# Focus amplification of a missing-hole rate: limits and crossovers

**Student:** Dose and focus errors average to zero. Why should the mean missing-hole rate differ from the nominal one?

**Lecturer:** Take these premises. The hole diameter, or critical dimension, shifts by $\Delta C=mE-bz^2$. The relative dose error $E$ and defocus $z$ are independent normal variables with zero means and standard deviations $\sigma_E,\sigma_z$. The local failure rate is $p=p_0e^{-g\Delta C}$, with $g,m,b>0$ and $L=\ln(1/p_0)\gg1$.

**Student:** That leaves six parameters to scan.

**Lecturer:** Count diameter, dose and defocus as three independent dimensions, and three dimensionless groups remain: $p_0$ and

$$s=gm\sigma_E,\qquad a=2gb\sigma_z^2=(\sigma_z/z_*)^2,\qquad z_*=(2gb)^{-1/2}.$$

With standard normal variables $u=E/\sigma_E$ and $v=z/\sigma_z$, the rate is $p=p_0e^{-su+av^2/2}$. Multiplying by their densities gives the exponent $s^2/2-(u+s)^2/2-(1-a)v^2/2$, so

$$\langle p\rangle=p_0\,\frac{e^{s^2/2}}{\sqrt{1-a}},\qquad a<1.$$

For $a\ge1$ the integrand does not decay in $v$, and the mean diverges.

**Student:** Couldn't I just insert the mean shrinkage $b\sigma_z^2$?

**Lecturer:** That gives $p_0e^{a/2}$. For small $a$,

$$\ln\frac{\langle p\rangle}{p_0}=\frac{s^2}{2}+\frac a2+\frac{a^2}{4}+O(a^3),$$

so you lose the dose term and $a^2/4$. The dose factor starts as $1+s^2/2$ and doubles at $s=\sqrt{2\ln2}$; the focus factor doubles at $a=3/4$. Focus outweighs dose when $a>1-e^{-s^2}$.

Replacing $p_0,s,a$ by $p_0^n,ns,na$ gives $\langle p^n\rangle$. The variance therefore diverges already at $a=1/2$.

**Student:** But a probability cannot have an infinite mean.

**Lecturer:** So cap it: define $P=\langle\min(1,p)\rangle$. First set $s=0$. The variable $w=av^2/2$ has density $e^{-w/a}/\sqrt{\pi aw}$, and the cap acts beyond $w=L$:

$$P=p_0\int_0^L\frac{e^{w(1-1/a)}}{\sqrt{\pi aw}}\,dw+\operatorname{erfc}\sqrt{L/a}.$$

For $a<1$ the first term is $p_0(1-a)^{-1/2}\operatorname{erf}\sqrt{L(1-a)/a}$. When $L(1-a)/a\gg1$, the large-argument form $\operatorname{erfc}x\simeq e^{-x^2}/(x\sqrt\pi)$ gives

$$P\simeq\frac{p_0}{\sqrt{1-a}}-T,\qquad T=\frac{p_0^{1/a}\,a^{3/2}}{|1-a|\sqrt{\pi L}}.$$

**Student:** Both terms blow up at $a=1$.

**Lecturer:** Their condition fails within $|1-a|\sim1/L$, which is the crossover window. At $a=1$ the exponential in the integral is unity, and

$$P\simeq2p_0\sqrt{L/\pi}\left(1+\frac1{2L}\right).$$

**Student:** And beyond the window?

**Lecturer:** The weight gathers at the cap. With $w=L+t$, the integrand on both sides of it is $p_0^{1/a}e^{\min(t,0)-t/a}/\sqrt{\pi a(L+t)}$. Expand $(1+t/L)^{-1/2}\simeq1-t/(2L)$. The two-sided exponential has area $a^2/(a-1)$ and first moment $a^3(a-2)/(a-1)^2$, so

$$P\simeq T\left[1-\frac{a(a-2)}{2L(a-1)}\right],$$

provided its decay lengths $a/(a-1)$ and $a$ are both much smaller than $L$.

The next crossover is thus $a\sim L$. For $a\gg L$, integrate the survival probability $1-e^{w-L}$ over $0<w<L$, using $e^{-w/a}\simeq1-w/a$:

$$1-P\simeq2\sqrt{\frac{L}{\pi a}}\left(1-\frac1{2L}-\frac{L}{3a}\right).$$

**Student:** Dose causes no divergence, so surely it needs no cap.

**Lecturer:** Its factor still grows without bound. At $a=0$, splitting the integral at $u=-L/s$ gives

$$P=p_0e^{s^2/2}\,\Phi(L/s-s)+\Phi(-L/s),$$

where $\Phi$ is the standard normal distribution function. The first term falls to half the uncapped mean at $s=\sqrt L$. For $s\gg L$ it tends to $1/(s\sqrt{2\pi})$, and expanding the second term about zero gives

$$P\simeq\frac12-\frac{L-1}{s\sqrt{2\pi}}.$$

**Student:** Where does an EUV contact hole of 20 nm sit?

**Lecturer:** Take a model process with these assumed parameters:

- nominal rate $p_0$ = 10⁻¹² and sensitivity $g$ = 2.5 nm⁻¹;
- dose slope $m$ = 20 nm and focus curvature $b$ = 0.0005 nm⁻¹;
- spreads $\sigma_E$ = 1 % and $\sigma_z$ = 15 nm;
- 10¹⁰ holes per die.

Then $L$ = 27.6, $s$ = 0.500 and $a$ = 0.562. The cap is reached at a diameter of 8.95 nm, which is $L/g$ below nominal.

Dose multiplies the rate by 1.13 and focus by 1.51, raising the expected number of missing holes per die from 0.0100 to 0.0171. Since $p-\min(1,p)\le p^{3/2}$, the $n=3/2$ moment bounds the cap's relative effect here by 2.0 × 10⁻⁶.

Focus overtakes dose at $\sigma_z$ = 9.41 nm. The uncapped variance diverges at 14.1 nm, and the uncapped mean at $z_*$ = 20 nm, with a window of order $z_*/(2L)$ = 0.36 nm. The dose crossover $s=\sqrt L$ lies at $\sigma_E$ = 10.5 %.

For $s=0$, the rates in units of $p_0$ are as follows; the last column uses each regime's expansion.

| $\sigma_z$ (nm) | $a$ | Uncapped | Capped integral | Expansion |
|---|---|---|---|---|
| 10 | 0.250 | 1.15 | 1.15 | 1.15 |
| 15 | 0.562 | 1.51 | 1.51 | 1.51 |
| 19 | 0.902 | 3.20 | 3.16 | 3.15 |
| 20 | 1 | ∞ | 6.04 | 6.04 |
| 25 | 1.56 | ∞ | 8020 | 7960 |
| 35 | 3.06 | ∞ | 3.29 × 10⁷ | 3.27 × 10⁷ |

**Student:** Then I would compensate for poor focus by lowering $p_0$.

**Lecturer:** At $s=0$, $P$ scales as $p_0$ below the window and, above it for $a\ll L$, as $p_0^{1/a}/\sqrt L$. In this model at $s=0$, a tenfold smaller $p_0$ lowers $P$ by a factor of 10 at $\sigma_z$ = 15 nm, but by a factor of 2.20 at 35 nm.

This change in the scaling with $p_0$ shows when the capped integral $P/p_0$ is plotted against $\sigma_z$ for three nominal rates, at $s=0$ and with the model's $g$ and $b$. Well below $z_*$ = 20 nm the curves coincide, so $P$ is proportional to $p_0$; they stay finite at $z_*$ and fan out beyond it, where the smallest $p_0$ is amplified most. The mean-shrinkage estimate $e^{a/2}$ misses this steep rise altogether.

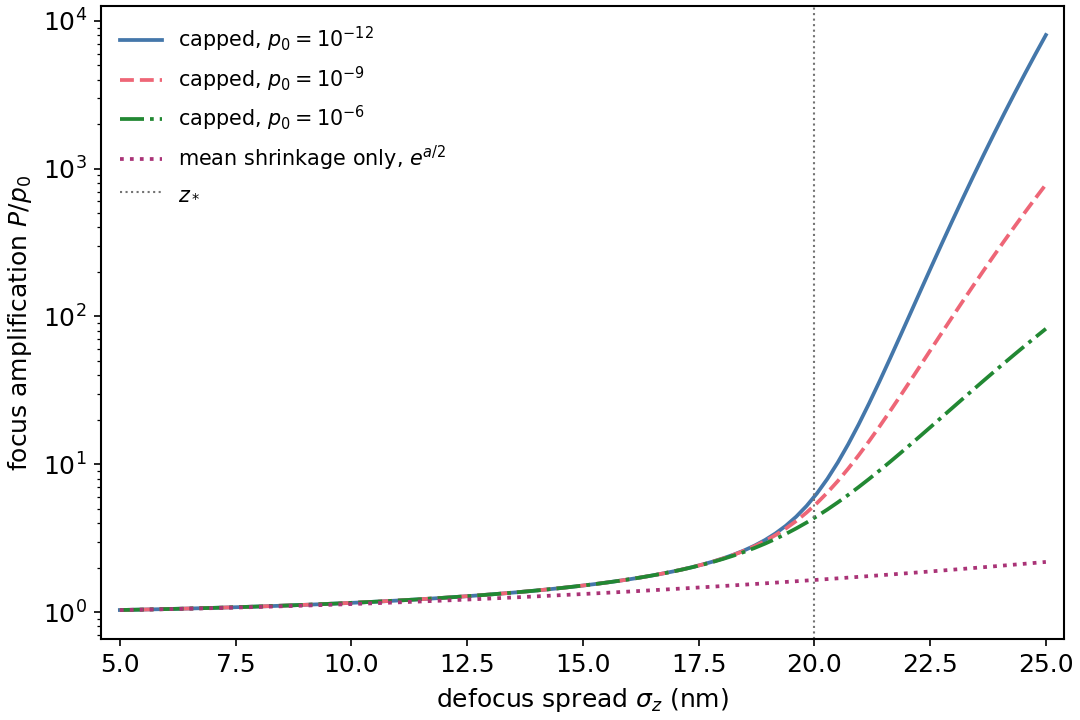

